Dear colleague,

Wafer curvature responds to all the in-plane force in a multilayer, while diffraction gives the stress inside the layers. Here are the gap between the two, its limits, and its size for an Ag/Ni stack of period 5 nm.

Force balance

The stack has N periods of length L and thickness h = NL. Each period holds Ag (index 1, deposited first) of thickness xL and Ni (index 2) of thickness (1 − x)L. Stresses are equibiaxial and positive in tension, elasticity is linear, deflections are small, and we look far from the edges. You make both measurements on the same bent specimen at the same temperature. I take each layer to have a bulk-like interior, whose stress, averaged over the stack, diffraction returns as σ₁ or σ₂. The volume average is ⟨σ⟩ = xσ₁ + (1 − x)σ₂.

An interface stress is the force per unit length that an interface carries in excess of the interior stresses continued to its dividing plane. There are N interfaces of Ni on Ag with stress f′ and N − 1 of Ag on Ni with stress f″; their mean is defined as f = (f′ + f″)/2. Deposition also creates a top surface (fₜ) and a contact with the substrate (fₛ), and removes the exposed substrate surface (fₑ). The added force per unit width is

F = h⟨σ⟩ + 2Nf + g,  g = fₜ + fₛ − fₑ − f″.

The substrate has thickness H and biaxial modulus Mₛ. Its curvature change κ is positive when the film side is concave. As h/H → 0, F acts at a distance H/2 from the substrate midplane and balances the bending moment MₛH³κ/12. The curvature stress, defined as σₖ = MₛH²κ/(6h), then equals F/h, and the gap is

Δ = σₖ − ⟨σ⟩ = 2f/L + g/(NL).  (1)

For many periods Δ = 2f/L. The gap has the sign of f, so compressive interfaces put the curvature stress below the diffraction stress.

The layers and the model

I assume cubic grains with bulk elastic constants and [111] along the film normal. A biaxial stress σ then splits into a hydrostatic part 2σ/3 and a remainder that is pure shear in the cube axes. The first strains the lattice through C₁₁ + 2C₁₂, the second through 2C₄₄. At an angle ψ from the normal the strain is

ε(ψ) = 2σ/[3(C₁₁ + 2C₁₂)] + σ(sin²ψ − 2/3)/(2C₄₄).  (2)

Your slope against sin²ψ is therefore σ/(2C₄₄), and the layer's biaxial modulus is σ/ε(π/2).

The compiled room-temperature values listed by Blaschke for C₁₁, C₁₂ and C₄₄ are 123.99, 93.67 and 46.12 GPa for Ag, and 248.1, 154.9 and 124.2 GPa for Ni. They give M₁ = 174 GPa and M₂ = 394 GPa.

The remaining parameters are assumed, so the stresses and crossovers below belong to the model: x = 0.5, N = 100, f = −2 N/m, g = 1 N/m, σ₁ = 200 MPa, σ₂ = 800 MPa, H = 0.2 mm and Mₛ = 180 GPa. The mean modulus is M = xM₁ + (1 − x)M₂ = 284 GPa. The slopes are 0.00217 for Ag and 0.00322 for Ni, and ⟨σ⟩ = 500 MPa. With 2f/L = −800 MPa, the total mean stress

S = ⟨σ⟩ + 2f/L

is −300 MPa. The wafer reports compression although both kinds of layer are in tension.

Dimensional analysis

Describe the stack by its mean modulus and take f independent of strain. The nine quantities Δ, f, g, ⟨σ⟩, L, N, H, M and Mₛ are built from two dimensions, stress and length, and so form seven groups. With δ = h/H and m = M/Mₛ,

ΔL/(2f) = Φ(⟨σ⟩L/(2f), N, g/f, δ, m, 2f/(ML)).

Multiplying f, g and ⟨σ⟩ by a common factor multiplies Δ by that factor, by linearity. This changes the last group and leaves the others fixed, so Φ cannot depend on it. That group is a strain, of magnitude 0.282% here. The model has δ = 0.00250 and m = 1.58.

The period

Take δ → 0 and N → ∞, so that σₖ = S, and hold ⟨σ⟩ fixed. Layers and interfaces carry forces of equal magnitude at

Lₓ = 2|f/⟨σ⟩| = 8 nm.

For L ≪ Lₓ the interfaces dominate, and σₖ = (2f/L)(1 ± L/Lₓ). For L ≫ Lₓ the layers dominate, and σₖ = ⟨σ⟩(1 ± Lₓ/L). The sign is that of f⟨σ⟩; when it is negative, as here, the curvature passes through zero at Lₓ. Our period lies on the interface side.

The two limits are joined by σₖ = ⟨σ⟩ + 2f/L, plotted here against the period together with the gap, at fixed ⟨σ⟩ = 500 MPa and f = −2 N/m. At long periods the gap closes and the curvature stress approaches the diffraction stress from below. As the period shortens, σₖ falls with the gap and turns compressive below Lₓ = 8 nm, so at our 5 nm the two measurements have opposite signs.

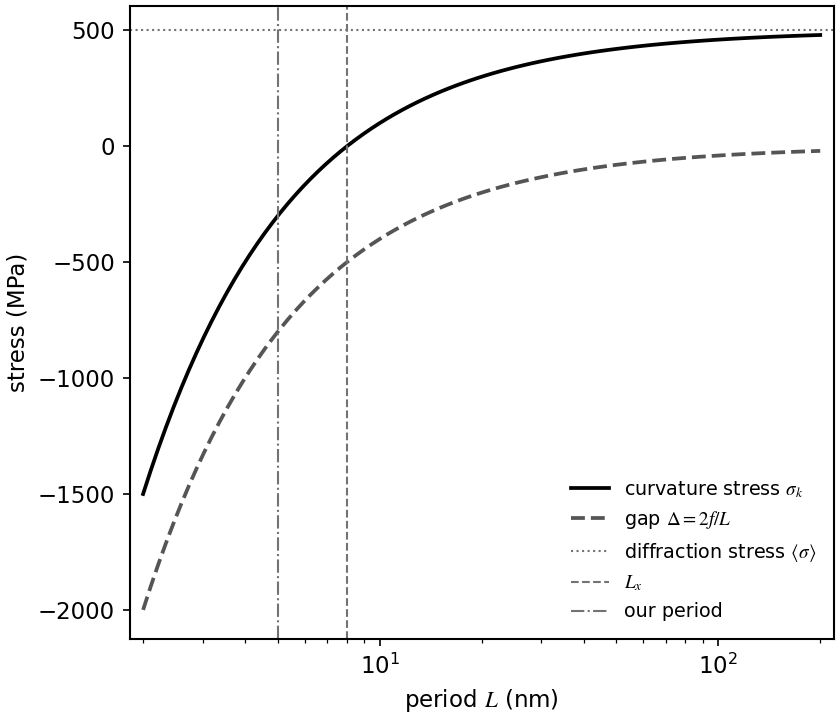

At long periods the gap sinks into your measurement error. Give σₖ a standard error uₖ and each slope a standard error η, all independent. By (2), the error of Δ is

u = √{uₖ² + 4η²[x²C₄₄(Ag)² + (1 − x)²C₄₄(Ni)²]}.

Assumed values uₖ = 10 MPa and η = 0.0001 give u = 16.6 MPa. The error of f is uL/2, here 0.041 N/m. It grows in proportion to L and reaches |f| at L = 2|f|/u = 240 nm.

The number of periods

Equation (1) reads Δ = (2f/L)[1 + g/(2Nf)], with a crossover at N = |g/(2f)|. Below it the ends of the stack dominate, and Δ = (g/h)(1 + 2Nf/g). In the model the crossover value is 0.25, less than one period, and the relative correction at our N is −0.25%.

If f and g are the same across a series of specimens, a plot of Δ against 1/L at fixed h has slope 2f and intercept g/h. At fixed N its slope is 2f + g/N, so fixing h separates f from g, while fixing N does not.

The thickness ratio

Now let δ be arbitrary, set g = 0, and smear the many periods into a uniform plate of modulus M and mean stress S. Measure z from the substrate midplane toward the film, and write the strain relative to the flat, unstrained substrate as e − κz. Force and moment balance give

MₛHe + hS = 0,  κ(MₛH³ + Mh³)/12 = hS(H + h)/2.

The second relation gives σₖ = S(1 + δ)/(1 + mδ³), and hence

Δ = 2f/L + Sδ(1 − mδ²)/(1 + mδ³).  (3)

Let σ₀ be the value of S with the substrate held flat and unstrained. Then S = σ₀ + M[e − κ(H + h)/2], and eliminating e and κ gives

σ₀/S = 1 + mδ + 3mδ(1 + δ)²/(1 + mδ³).  (4)

For small δ, S = σ₀(1 − 4mδ + …) and Δ = 2f/L + Sδ + O(δ³). The relaxation shifts both measured stresses by the same amount, −4mδσ₀, and cancels from the gap at first order; the term Sδ comes from the longer lever arm.

For large δ, S = [σ₀/(mδ)][1 − 4/(mδ) + …] and Δ = 2f/L − σ₀/(mδ) + …. The gap returns to 2f/L, now with σₖ → 0 and ⟨σ⟩ → −2f/L, which is the free-standing stack. Interface stress thus appears as curvature on a thick substrate and as lattice strain on a thin one. The crossover, S = σ₀/2, lies at δ = 0.131 for our m.

Short periods and interface stiffness

Let the interface stress depend on strain, f = f₀ + bε with b > 0. Take a free-standing stack whose layers are unstressed at in-plane strain ε = 0. The condition S = 0 becomes Mε + 2(f₀ + bε)/L = 0, so

Δ = −Mε = 2f₀/(L + Lᵢ),  Lᵢ = 2b/M.

This is still 2f/L, with f taken at the actual strain. For L ≫ Lᵢ, Δ = (2f₀/L)(1 − Lᵢ/L + …). For L ≪ Lᵢ it saturates as (2f₀/Lᵢ)(1 − L/Lᵢ + …), under the premises that the layers keep bulk-like interiors and that the limiting strain |f₀|/b is small. An assumed b = 10 N/m gives Lᵢ = 0.070 nm. At our period |f| then falls short of |f₀| by the fraction Lᵢ/(L + Lᵢ), or 1.4%.

Choosing the stack thickness

Return to the supported film with constant f. Keeping the leading corrections of (1) and (3) and dropping their product,

Δ ≈ 2f/L + g/h + Sh/H.

The summed magnitudes of the two corrections are least at h = √(|g|H/|S|), which is 816 nm, or about 160 periods. Our stack has h = 500 nm. Its corrections are 2.0 MPa and −0.75 MPa, giving Δ = -798.75 MPa and κ = −0.124 m⁻¹. Reading this gap as 2f/L, you would report f = −1.997 N/m for the assumed −2 N/m, a bias smaller than the measurement error of 0.041 N/m.